\section*{Question: What is the largest space-charge-limited current through a drift tube?}

I want to send a 3 keV beam of singly charged boron difluoride ions through a short electrostatic lens housing. I treat its bore as a drift tube of radius $a$ and length $L$. The beam is cold, round and uniform, and it is focused to a waist midway through the tube. How do I show that it can pass only if
\begin{equation}
K\le 2.34\left(\frac{a}{L}\right)^2,\qquad K=\frac{qI(1-f)}{2\pi\varepsilon_0 m v^3},
\end{equation}
and that at the optimum the entrance radius is 2.35 times the waist radius? Would moving the waist away from the middle let more current through? And what current does this give for my beam?

\section*{Answer}

The limit comes from a competition. A weakly focused beam has a wide waist, and the wide waist takes up room in the tube. A strongly focused beam has a narrow waist, where the space-charge force at the beam edge is large and drives the beam apart again. The derivation finds the best compromise, and it also shows that the middle of the tube is the best place for the waist.

\subsection*{Premises and conventions}

SI units are used. The axial coordinate is $z$, with the entrance at $z=0$ and the exit at $z=L$. A prime means $d/dz$. The beam edge is at radius $b(z)$, and the waist radius is $b_0$.

\begin{enumerate}
\item The beam is steady and axisymmetric. Its ions have charge $q>0$, mass $m$ and the same constant axial speed $v$. The electric current carried by the ions is $I$.
\item The motion is nonrelativistic, with $(v/c)^2\ll 1-f$, and the magnetic self-force is left out.
\item At the entrance the ion density is uniform out to the edge. The beam is cold: an ion at radius $r$ has no azimuthal velocity and has the slope $r'=(b'/b)\,r$.
\item Electrons cancel a fixed fraction $f$ of the ion charge density everywhere in the beam, with $0\le f<1$. There is no other charge in the tube.
\item The wall is a coaxial conductor at one potential. The focusing that sets the entrance slope acts at or before the entrance plane, so inside the tube the beam's own field is the whole field.
\item The tube is slender, $a\ll L$, and slopes are small, $r'^2\ll1$. In Gauss's law the flux of the axial field is dropped.
\item The beam passes if no ion meets the wall, that is, if $b(z)\le a$ for $0\le z\le L$.
\end{enumerate}

\subsection*{Step 1: the envelope equation}

Suppose that the density is uniform at some plane. The ion charge density there is $I/(\pi b^2v)$, and the net density is $(1-f)$ times this. Gauss's law for a coaxial cylinder of radius $r\le b$ and unit length gives
\begin{equation}
2\pi r\,E_r=\frac{1}{\varepsilon_0}\,\frac{(1-f)I}{\pi b^2v}\,\pi r^2
\quad\Longrightarrow\quad
E_r=\frac{(1-f)I}{2\pi\varepsilon_0 v}\,\frac{r}{b^2}.
\end{equation}
Because $v$ is constant, $d^2r/dt^2=v^2r''$. Newton's law $mv^2r''=qE_r$ then becomes
\begin{equation}
r''=K\,\frac{r}{b^2},\qquad K=\frac{qI(1-f)}{2\pi\varepsilon_0 mv^3}.
\end{equation}
The number $K$ is dimensionless and positive. For the edge ion, $r=b$, so
\begin{equation}
b''=\frac{K}{b}.
\end{equation}

It remains to show that the density stays uniform. Take an ion that enters at $r=sb$ with $0\le s\le1$. Its entrance slope is $r'=sb'$ by premise 3. The function $r(z)=s\,b(z)$ has these initial values, and it satisfies the equation of motion, since $r''=sb''=sK/b=Kr/b^2$. Each ion therefore keeps its fraction $s$ of the edge radius. The current inside $r=sb$ remains $s^2I=I\,r^2/b^2$, which is the current of a uniform beam. The assumption made at one plane thus holds at every plane.

\subsection*{Step 2: first integral}

Multiply the envelope equation by $b'$:
\begin{equation}
b'b''=K\frac{b'}{b}
\quad\Longrightarrow\quad
\frac{d}{dz}\left(\tfrac12 b'^2-K\ln b\right)=0 .
\end{equation}
At the waist $b=b_0$ and $b'=0$, which fixes the constant:
\begin{equation}
\tfrac12 b'^2=K\ln\frac{b}{b_0}.
\end{equation}
Since $b''>0$, the slope increases along the tube. The beam converges before the waist and diverges after it. The equation does not change when $z$ is reflected about the waist, so the envelope is symmetric about that plane.

\subsection*{Step 3: distance from the waist}

Let $d\ge0$ be the distance from the waist. On the diverging side,
\begin{equation}
d=\frac{1}{\sqrt2\,\sqrt K}\int_{b_0}^{b}\frac{d\beta}{\sqrt{\ln(\beta/b_0)}} .
\end{equation}
The integrand diverges at the lower end. The substitution $\beta=b_0e^{t^2}$, with $d\beta=2t\,b_0e^{t^2}dt$ and $\sqrt{\ln(\beta/b_0)}=t$, removes the divergence:
\begin{equation}
d=b_0\sqrt{\frac{2}{K}}\int_0^{u}e^{t^2}dt,\qquad u=\sqrt{\ln\frac{b}{b_0}} .
\end{equation}
Divide by $b=b_0e^{u^2}$. The waist radius drops out, and what is left is Dawson's function $D$:
\begin{equation}
\frac{d}{b}=\sqrt{\frac{2}{K}}\;D(u),\qquad D(u)=e^{-u^2}\int_0^u e^{t^2}dt .
\end{equation}

Now put the waist midway. Both ends lie at $d=L/2$ and have the same radius $b_e$. Solving for $K$ gives
\begin{equation}
K=8\,D(u)^2\left(\frac{b_e}{L}\right)^2,\qquad \frac{b_e}{b_0}=e^{u^2}.
\end{equation}
The envelope is convex, so its largest radius in the tube is at the ends. The condition for passing is therefore $b_e\le a$. For a given $u$ the largest $K$ belongs to $b_e=a$, and the remaining freedom is the choice of $u$, that is, of how tightly the beam is focused.

\subsection*{Step 4: the best focusing}

Differentiate $D$ with the product rule:
\begin{equation}
D'(u)=1-2u\,D(u).
\end{equation}
In this step the prime means $d/du$. The function starts from $D(0)=0$ and is positive for $u>0$. For large $u$, l'H\^opital's rule gives
\begin{equation}
\lim_{u\to\infty}D(u)=\lim_{u\to\infty}\frac{e^{u^2}}{2u\,e^{u^2}}=0 .
\end{equation}
A continuous positive function that vanishes at both ends of its range has a maximum in between. At a stationary point $D'=0$, and there
\begin{equation}
D''=-2D-2uD'=-2D<0 .
\end{equation}
So every stationary point is a local maximum. Two of them would need a minimum between them, which this inequality forbids. There is one stationary point $u_m$, and it is the global maximum. It satisfies
\begin{equation}
2u_mD(u_m)=1,\qquad u_m=0.924,\qquad D(u_m)=0.541.
\end{equation}
Inserting $D(u_m)=1/(2u_m)$ in the expression for $K$ gives the limit:
\begin{equation}
\boxed{K\le K_{\max}=\frac{2}{u_m^2}\left(\frac aL\right)^2=2.34\left(\frac aL\right)^2}
\end{equation}
The corresponding ratio of radii is
\begin{equation}
\frac{a}{b_0}=e^{u_m^2}=2.35.
\end{equation}

Below the limit there are two ways to fill the tube. $D$ rises from zero to its maximum and then falls back towards zero, so every $K$ with $0<K<K_{\max}$ belongs to two values of $u$ with $b_e=a$. One has a wide waist and the other a narrow one. The two solutions merge at $K_{\max}$, and beyond it there is none.

The optimum also has a simple aiming rule. From Step 2 the size of the edge slope at the entrance is $\sqrt2\,\sqrt K\,u$. At the optimum,
\begin{equation}
|b'(0)|=\sqrt2\,\sqrt{K_{\max}}\,u_m=\frac{2}{u_m}\,\frac aL\,u_m=\frac{2a}{L}=\frac{a}{L/2}.
\end{equation}
The edge ions enter along straight lines that point at the centre of the tube. Space charge then bends them away from the axis, and they turn at the radius $b_0$.

\subsection*{Step 5: moving the waist does not help}

First, every envelope belongs to the family found in Step 3. Given $b$ and $b'$ at some plane, set $u=|b'|/(\sqrt2\,\sqrt K)$ and $b_0=b\,e^{-u^2}$. The solution of Step 3 with these values, on the converging or diverging side according to the sign of $b'$, has the given radius and slope. The envelope equation has one solution for given initial values, so this is the envelope. Its waist lies at a finite distance, either inside the tube or on the mathematical continuation of the curve beyond an end.

At distance $d$ from that waist, the result of Step 3 and $D(u)\le D(u_m)$ give
\begin{equation}
b=\sqrt{\frac K2}\,\frac{d}{D(u)}\ \ge\ \sqrt{\frac K2}\,\frac{d}{D(u_m)} .
\end{equation}
Wherever the waist is, at least one end of the tube is at a distance $d\ge L/2$ from it. The radius at that end must not exceed $a$, so
\begin{equation}
a\ \ge\ \sqrt{\frac K2}\,\frac{L}{2D(u_m)}
\quad\Longrightarrow\quad
K\le 8D(u_m)^2\left(\frac aL\right)^2 .
\end{equation}
This is the same bound. Equality requires that no end be farther away than $L/2$, which puts the waist in the middle. The limit thus holds for every entrance radius and slope allowed by the premises.

\subsection*{Step 6: the current, and a check on the constant speed}

Solve the definition of $K$ for the current and write the kinetic energy as $W=\tfrac12mv^2$, so that $mv^3=W^{3/2}\,2\sqrt2/\sqrt m$:
\begin{equation}
I_{\max}=\frac{2\pi\varepsilon_0mv^3}{q(1-f)}\,K_{\max}
=\frac{4\sqrt2\,\pi\varepsilon_0W^{3/2}}{q\sqrt m\,(1-f)}\,\frac{2}{u_m^2}\left(\frac aL\right)^2 .
\end{equation}
At fixed $f$ the current scales as $W^{3/2}$, as $m^{-1/2}$ and as $(a/L)^2$. Scaling the tube's radius and length together leaves it unchanged.

The beam's own potential slows the ions, and the premise of constant $v$ requires this change to be small. The potential difference $\Delta\phi$ between axis and wall at the waist follows from the field inside the beam and the field $(1-f)I/(2\pi\varepsilon_0vr)$ outside it:
\begin{equation}
\Delta\phi=\frac{(1-f)I}{2\pi\varepsilon_0v}\left(\int_0^{b_0}\frac{r\,dr}{b_0^2}+\int_{b_0}^{a}\frac{dr}{r}\right)
=\frac{(1-f)I}{2\pi\varepsilon_0v}\left(\frac12+\ln\frac a{b_0}\right).
\end{equation}
The prefactor times $q$ equals $Kmv^2$, and $W=\tfrac12mv^2$. Hence
\begin{equation}
\frac{q\,\Delta\phi}{W}=K\left(1+2\ln\frac{a}{b_0}\right),
\end{equation}
and at the optimum, where $\ln(a/b_0)=u_m^2$,
\begin{equation}
\frac{q\,\Delta\phi}{W}=\left(4+\frac{2}{u_m^2}\right)\left(\frac aL\right)^2 .
\end{equation}
The relative energy change is of order $(a/L)^2$ and vanishes in the limit of a slender tube, in agreement with premise 6.

\subsection*{Numerical illustration: 3 keV boron difluoride ions in a lens housing}

Take singly charged ions with $W=3$ keV and $m=49$ amu. The housing is a model with an assumed bore radius $a=10$ mm and an assumed length $L=150$ mm. Its focusing action is assumed to be concentrated in the entrance plane, with $W$ the energy after that plane. The lens field is assumed to leave no electrons in the beam, so $f=0$.

The speed is
\begin{equation}
v=\sqrt2\,\sqrt{\frac{W}{m}}=109\ \text{km/s},
\end{equation}
and the limit on $K$ is
\begin{equation}
K_{\max}=2.34\left(\frac{10}{150}\right)^2=0.0104.
\end{equation}
The largest current through this model housing is therefore
\begin{equation}
I_{\max}=\frac{2\pi\varepsilon_0mv^3}{q}\,K_{\max}=0.378\ \text{mA}.
\end{equation}
To reach it, the beam must fill the bore at the entrance and converge there with an edge slope of $2a/L=0.133$. Its waist radius is then $b_0=4.26$ mm. The potential difference at the waist corresponds to 2.82\,\% of the kinetic energy.

The formula $K=8D(u)^2(a/L)^2$ also gives the cost of a wrong focus. With the same entrance radius $a$, a waist of 2 mm in the middle belongs to a current of 0.311 mA, and a waist of 8 mm to 0.215 mA. Both the tighter and the looser focus carry less than the optimum of 0.378 mA.

Tighter and looser focusing are compared with the optimum in the plot of beam current against the radius $b_0$ of a waist in the middle, with $W=3$ keV, $a=10$ mm, $L=150$ mm and $f=0$ held fixed and the beam filling the bore at the entrance. The current has a single maximum, at $b_0=4.26$ mm, and falls on both sides of it. Currents just below the maximum are therefore reached with two different waists, one narrow and one wide.

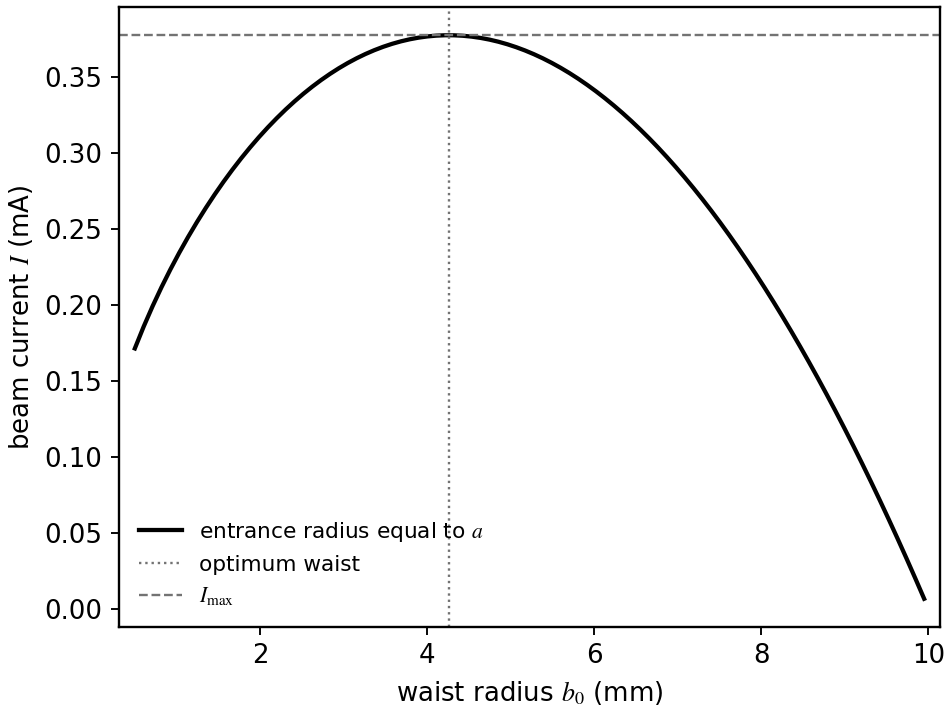

